Finding the Fano limit from the pulses of a tantalum tunnel junction

1. The problem and the readings

A photon absorbed in a superconductor creates quasiparticles, and a tunnel junction turns them into a pulse of charge. The charge scatters from photon to photon, partly because the number of quasiparticles created varies and partly because counting them adds noise. We shall separate these parts using pulse statistics, and so find the resolving power that the detector would have with perfect counting. At each "Predict", stop and answer before reading on.

The detector is a model junction with two identical tantalum electrodes, lit at the wavelength λ = 500 nm. The photon energy is E = hc/λ = 2.48 eV. This lies below the work function of polycrystalline tantalum, 4.25 eV (compiled value, Tran 2019), so a single photon ejects no electron, and we take the whole of E to be deposited in an electrode.

All readings below are made for the exercise and rounded as data are. What is inferred from them describes the model junction and is no measurement of tantalum. A ± sign introduces one standard error.

The first reading is the voltage at which the quasiparticle current of the dark junction rises steeply, V_g = 1.40 ± 0.01 mV. For identical electrodes far below their critical temperature, eV_g = 2Δ. Here e is the elementary charge and Δ is the gap, the least energy of one quasiparticle.

The other readings come from pulses. The current is integrated over a gate of length t that opens when the photon is absorbed, and the charge divided by e is called the count S. For each of three gates, K = 20000 photons give a mean count M and a line width W. Another K test pulses of fixed charge, fed to the amplifier in the dark, give the electronic width W₀. Each width is a full width at half maximum (FWHM) calculated from the sample standard deviation, and each comes from its own set of pulses.

Gate | t (µs) | M | W | W₀
1 | 10 | 22700 | 785 | 280
2 | 40 | 62790 | 2550 | 400
3 | 200 | 93240 | 5330 | 710

The charge scale, common to all counts and widths, has a relative standard error η = 2 %.

2. The model

Angle brackets denote an average over pulses, and Var denotes a variance. There are five premises.

(a) Creation. A photon creates n quasiparticles at once. The mean of n is N = qE/Δ and its variance is FN. The efficiency q and the Fano factor F are positive and independent of E. Since each quasiparticle costs at least Δ, energy conservation requires q ≤ 1.

(b) Tunnelling. While it survives, each quasiparticle crosses the barrier back and forth at random times, as a Poisson process of constant rate Γ. Each crossing moves one charge e through the external circuit in the direction set by the bias.

(c) Loss. Each quasiparticle survives for an exponentially distributed time of mean τ. Its lifetime and crossings are independent of the other quasiparticles and of n.

(d) Readout. The amplifier is linear and adds independent noise of zero mean, the same for photon pulses as for test pulses.

(e) Line shape. All lines are treated as Gaussian, both in converting standard deviations to widths and in finding sampling errors.

The unknowns are Δ, q, F, τ and Γ. From them we want the limit on the resolving power R, defined as E divided by the FWHM of the line on the energy scale.

3. The limit with perfect counting

Predict: if n itself could be read for every photon, how would R depend on N and F?

A Gaussian of standard deviation σ falls to half its height at a distance σ√(2 ln 2) from its centre. Its FWHM is therefore κσ, with

κ = 2√(2 ln 2) = 2.355.

The energy assigned to a pulse is nΔ/q. Its mean is E, and its standard deviation is (Δ/q)√(FN) = √(FΔE/q). Dividing E by κ times this standard deviation gives the Fano-limited resolving power

R_F = (1/κ) √(N/F) = (1/κ) √[qE/(FΔ)].   (1)

Predict: one quasiparticle can cross the barrier many times, so the junction has gain. Can gain lift R above R_F?

Let the mean of S at fixed n be mn, where m is a constant gain. Then M = mN. The law of total variance splits Var S into the variance of this conditional mean and the average of the conditional variance:

Var S = m²FN + ⟨Var(S at fixed n)⟩.

Because M is proportional to E, the resolving power is R = M/W = mN/(κ√(Var S)). The second term of Var S cannot be negative, and with the first term alone m cancels. Hence

R ≤ R_F.   (2)

Equality holds when S has no scatter at fixed n, that is, when the quasiparticles are counted without added noise.

The readings give M/W = 28.9, 24.6 and 17.5 for gates 1, 2 and 3. By (2), each estimates a lower bound on R_F. To find R_F itself we need the noise of counting.

4. The noise of counting

Predict: does the random lifetime of a quasiparticle add more relative scatter in a very short gate or in a very long one?

Let L be the time that a quasiparticle spends alive inside the gate, which is the smaller of its lifetime and t. The probability that L exceeds a time s is exp(−s/τ) for s < t and zero beyond t. With x = t/τ, the first two moments are

⟨L⟩ = ∫₀ᵗ exp(−s/τ) ds = τ[1 − exp(−x)],

⟨L²⟩ = ∫₀ᵗ 2s exp(−s/τ) ds = 2τ²[1 − (1 + x) exp(−x)].

Subtracting ⟨L⟩² gives Var L = τ²[1 − 2x exp(−x) − exp(−2x)]. Divide by ⟨L⟩², and multiply numerator and denominator by exp(x)/2. The relative variance is

g(x) = Var L/⟨L⟩² = (sinh x − x)/(cosh x − 1).   (3)

For small x this tends to x/3, and for large x it tends to 1. The long gate thus has the greater scatter: it records the whole spread of lifetimes, whereas in the limit of a short gate every quasiparticle is alive for the same time t.

At fixed L, the number k of crossings made by one quasiparticle is Poisson distributed, with mean and variance both equal to ΓL. Averaging over L, and using the law of total variance again, gives

m = ⟨k⟩ = Γτ[1 − exp(−x)],

Var k = Γ⟨L⟩ + Γ² Var L = m + m²g.

The mean count is then

M = M∞[1 − exp(−t/τ)], with M∞ = NΓτ.   (4)

By premise (c), the variances of the n quasiparticles add. By premise (d), the amplifier adds (W₀/κ)². The variance of the count becomes

Var S = m²FN + N(m + m²g) + (W₀/κ)².

Put Var S = (W/κ)² and divide by M² = m²N²:

[W/(κM)]² = F/N + g/N + 1/M + [W₀/(κM)]².   (5)

The four terms belong to creation, loss, the shot noise of tunnelling and the electronics. The last two are known from the readings. Moving them to the left defines the reduced variance y:

y = (W² − W₀²)/(κ²M²) − 1/M = (F + g)/N.   (6)

Predict: would readings at several wavelengths, all with the same gate, separate F from q?

They would not. Equation (6) reads y = (F + g)Δ/(qE), so every wavelength returns the same combination (F + g)/q. The means add the product qΓ, which brings in another unknown. Changing the gate does separate them, because it changes g at fixed F and N. A plot of y against g is a straight line of slope 1/N and intercept F/N, and by (1) that intercept equals 1/(κR_F)².

5. Inverting the readings

We use gates 1 and 3 to find the parameters and keep gate 2 for a test.

The gap follows at once: Δ = eV_g/2 = 0.700 ± 0.005 meV.

Predict: which combination of readings gives τ without knowledge of N, Γ or the charge scale?

It is the ratio of two means. From (4),

M₁/M₃ = [1 − exp(−t₁/τ)]/[1 − exp(−t₃/τ)].   (7)

The logarithmic derivative of the right side with respect to τ, d ln(M₁/M₃)/d ln τ, is f(x₃) − f(x₁), where f(x) = x/[exp(x) − 1]. The function f decreases, since 1/f is a power series with positive coefficients. As x₃ > x₁, the ratio falls steadily with τ, from 1 at small τ to t₁/t₃ at large τ. The reading M₁/M₃ = 0.2435 lies between these limits, so (7) has one root. Solving numerically gives τ = 36.0 µs, and (4) then gives M∞ = 9.36 × 10⁴.

With τ known, equations (3) and (6) turn the readings into three points:

Gate | x | g | y
1 | 0.2778 | 0.09235 | 1.442 × 10⁻⁴
2 | 1.111 | 0.3557 | 2.742 × 10⁻⁴
3 | 5.555 | 0.9645 | 5.681 × 10⁻⁴

Predict: draw the line through points 1 and 3. Is F above or below the value 1 that Poisson statistics of creation would give?

Write D = g₃ − g₁ = 0.8721. Subtracting the two equations Ny₁ = F + g₁ and Ny₃ = F + g₃ gives N, and substituting back gives F:

N = D/(y₃ − y₁),

F = (g₃y₁ − g₁y₃)/(y₃ − y₁).   (8)

The values are N = 2057 and F = 0.204. Creation in this junction therefore scatters less than a Poisson process of the same mean.

The remaining parameters follow from their definitions. The efficiency is q = NΔ/E = 0.581, which respects q ≤ 1. The mean number of crossings in a whole lifetime is Γτ = M∞/N = 45.5, so Γ = 1.26 per µs. Equation (1) gives R_F = 42.6.

Predict: how much of the error in V_g passes into R_F?

None of it does. Inserting (8) into (1) gives

R_F = (1/κ) √[D/(g₃y₁ − g₁y₃)],   (9)

which contains no gap. A reading of V_g that is too high raises the inferred Δ and q in the same proportion and leaves q/Δ unchanged.

6. How the errors carry through

We work to first order in the errors and admit three independent kinds: the sampling errors of the widths, the error of the charge scale and the error of V_g. The wavelength, the gate times and the ratios of the means are taken as free of error. By (7), τ and the values of g are then fixed.

Start with the widths. For K independent Gaussian values, the sample variance follows a scaled chi-squared distribution with K − 1 degrees of freedom and has the relative standard error √[2/(K − 1)]. A width is proportional to the square root of the variance, so its relative standard error is half as large:

u = 1/√[2(K − 1)] = 0.50 %.

In (6), a change δW shifts y by 2W δW/(κM)², and a change δW₀ shifts it by −2W₀ δW₀/(κM)². The two are independent, with standard errors uW and uW₀. Adding them in quadrature gives the standard error of y from sampling:

ε = 2u √(W⁴ + W₀⁴)/(κM)².   (10)

For the three gates, ε₁ = 2.2 × 10⁻⁶, ε₂ = 3.0 × 10⁻⁶ and ε₃ = 5.9 × 10⁻⁶.

Predict: a wrong charge scale multiplies M, W and W₀ by the same factor. Does it cancel from y?

It cancels from the first term of (6) but not from the shot-noise term, which depends on the actual number of charges. Multiplying the scale by 1 + η changes −1/M into −1/[M(1 + η)], so that δy = η/M to first order. This shift affects all gates together and must be carried as a single source of error.

Next pass from y to the parameters. Differentiate Nyᵢ = F + gᵢ at fixed gᵢ, and write rᵢ = N δyᵢ:

rᵢ = δF − (F + gᵢ) δN/N, for i = 1 and 3.

Subtracting one equation from the other removes δF, and back substitution then yields it:

δN/N = (r₁ − r₃)/D,   (11)

δF = [(F + g₃)r₁ − (F + g₁)r₃]/D.   (12)

Equation (1) gives δR_F/R_F = (δN/N − δF/F)/2. On inserting (11) and (12), the terms Fr₁ and Fr₃ cancel, leaving

δR_F/R_F = (g₁r₃ − g₃r₁)/(2FD).   (13)

Predict: all widths have the same relative error. Which gate contributes more to the error of N, and which more to the error of R_F?

Raise each source by one standard error in turn. Sampling at gate 1 means r₁ = Nε₁ and r₃ = 0. Sampling at gate 3 means r₁ = 0 and r₃ = Nε₃. The charge scale means r₁ = Nη/M₁ and r₃ = Nη/M₃ together. Equations (11) to (13) give the signed shifts below, and the last row adds each column in quadrature.

Source | δN/N (%) | δF | δR_F/R_F (%)
Sampling, gate 1 | 0.51 | 0.0060 | -1.21
Sampling, gate 3 | -1.39 | -0.0041 | 0.31
Charge scale | 0.16 | 0.0023 | -0.48
Total | 1.49 | 0.0076 | 1.34

The long gate contributes most to the error of N, since (11) weights both gates equally and ε₃ exceeds ε₁. The short gate contributes most to the error of R_F. That quantity is fixed by the intercept at g = 0, and (13) weights the short gate by g₃ and the long gate by the smaller g₁.

For the efficiency, δq/q = δN/N + δV_g/V_g, and the two terms add in quadrature. For the tunnelling rate, Γ = M∞/(Nτ) gives δΓ/Γ = −δN/N for each sampling source and η − δN/N for the charge scale, which also multiplies M∞. The results are

N = 2057 ± 31,
q = 0.581 ± 0.010,
F = 0.204 ± 0.008,
Γ = (1.26 ± 0.03) per µs,
R_F = 42.6 ± 0.6.

Predict: could the error of R_F be found from the quoted errors of N and F, treated as independent?

That treatment gives half the quadrature sum of δN/N and δF/F, or 2.0 %, which exceeds the 1.3 % of the table. The reason is that every source moves N and F in the same direction, so that part of the shift cancels in N/F. Their correlation coefficient is the sum over the three sources of (δN/N)δF, divided by the product of the two totals. It equals 0.81.

Predict: how far does it help to record more pulses?

The sampling entries fall as 1/√(K − 1), while the entry for the charge scale stays fixed. Sampling now contributes 1.25 % to the error of R_F, and the scale contributes 0.48 %. The two become equal when K − 1 grows by the square of their ratio, at K = 1.4 × 10⁵. For larger K, the total approaches the contribution of the scale.

7. Testing the model on the unused gate

Gate 2 played no part in the inversion, so the model must predict both its mean and its reduced variance. Equation (4) predicts a mean of 62786, against the reading 62790. The difference is smaller than the sampling error of that mean, W₂/(κ√K) = 7.7.

The straight line (6) predicts

y₂(line) = (1 − β)y₁ + βy₃, with β = (g₂ − g₁)/D = 0.302.

This is 2.722 × 10⁻⁴, against 2.742 × 10⁻⁴ from the readings.

Predict: is ε₂ the right error with which to judge the difference?

It is not the whole error, because the line is uncertain too. The difference y₂ − y₂(line) contains three independent sampling errors and the common scale error, so its variance is

ε₂² + (1 − β)²ε₁² + β²ε₃² + η²[1/M₂ − (1 − β)/M₁ − β/M₃]².

The square root is 3.8 × 10⁻⁶, and the difference amounts to 0.52 of this standard error. Gate 2 is consistent with the model.

8. What separates the junction from its limit

Dividing each term of (5) by the left side gives its share of the observed variance:

Gate | Creation (%) | Loss (%) | Shot noise (%) | Electronics (%)
1 | 46.0 | 20.8 | 20.4 | 12.7
3 | 16.8 | 79.6 | 1.8 | 1.8

The long gate collects the most charge, yet more than half of its variance comes from the random lifetimes. Ascribing its whole width to creation would give, even with the correct N, an apparent Fano factor N[W₃/(κM₃)]² = 1.21 in place of 0.204.

Predict: with a noiseless amplifier and a free choice of gate, would the junction reach R_F?

Set W₀ = 0 in (5) and use M = mN:

R = (1/κ) √[N/(F + g + 1/m)].   (14)

Both g and 1/m are positive at every gate length, so R stays below R_F. A short gate suppresses g but leaves few crossings per quasiparticle, which raises 1/m. For small x the leading terms of g and 1/m are x/3 and 1/(Γτx), and their sum is least at x = √[3/(Γτ)] = 0.257. Numerical maximisation of (14) itself gives x = 0.257, a gate of 9.2 µs, where R = 31.0.

The resolving power R of (14), for W₀ = 0, is plotted against the gate length t at fixed N = 2057, F = 0.204, Γτ = 45.5 and τ = 36.0 µs. Shot noise pulls it down at short gates and the random lifetimes do so at long ones, so that even its maximum lies well below the Fano limit R_F = 42.6. The three readings M/W also contain the electronic noise, which puts them below the curve, clearly at gate 1 and only slightly at the other two.

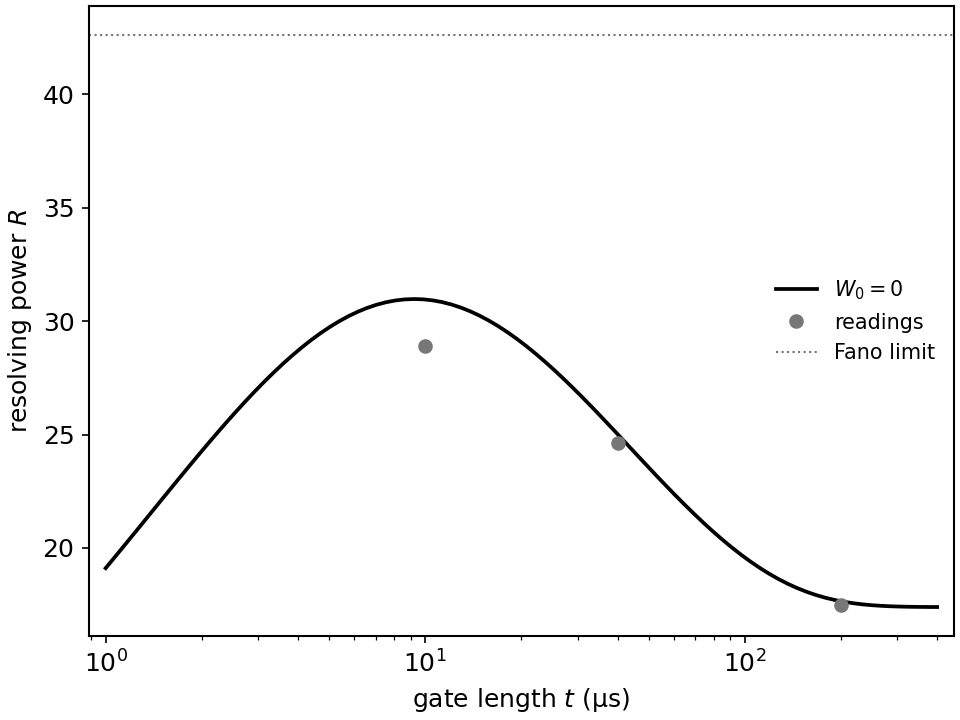

Under premises (a) to (e), the model junction at 500 nm thus resolves 28.9 with the best of the three gates as read, and would resolve 31.0 with a noiseless amplifier and the best gate. Counting every quasiparticle without added noise would give the Fano limit R_F = 42.6 ± 0.6, which corresponds to a line width of E/R_F = 58.2 ± 0.8 meV.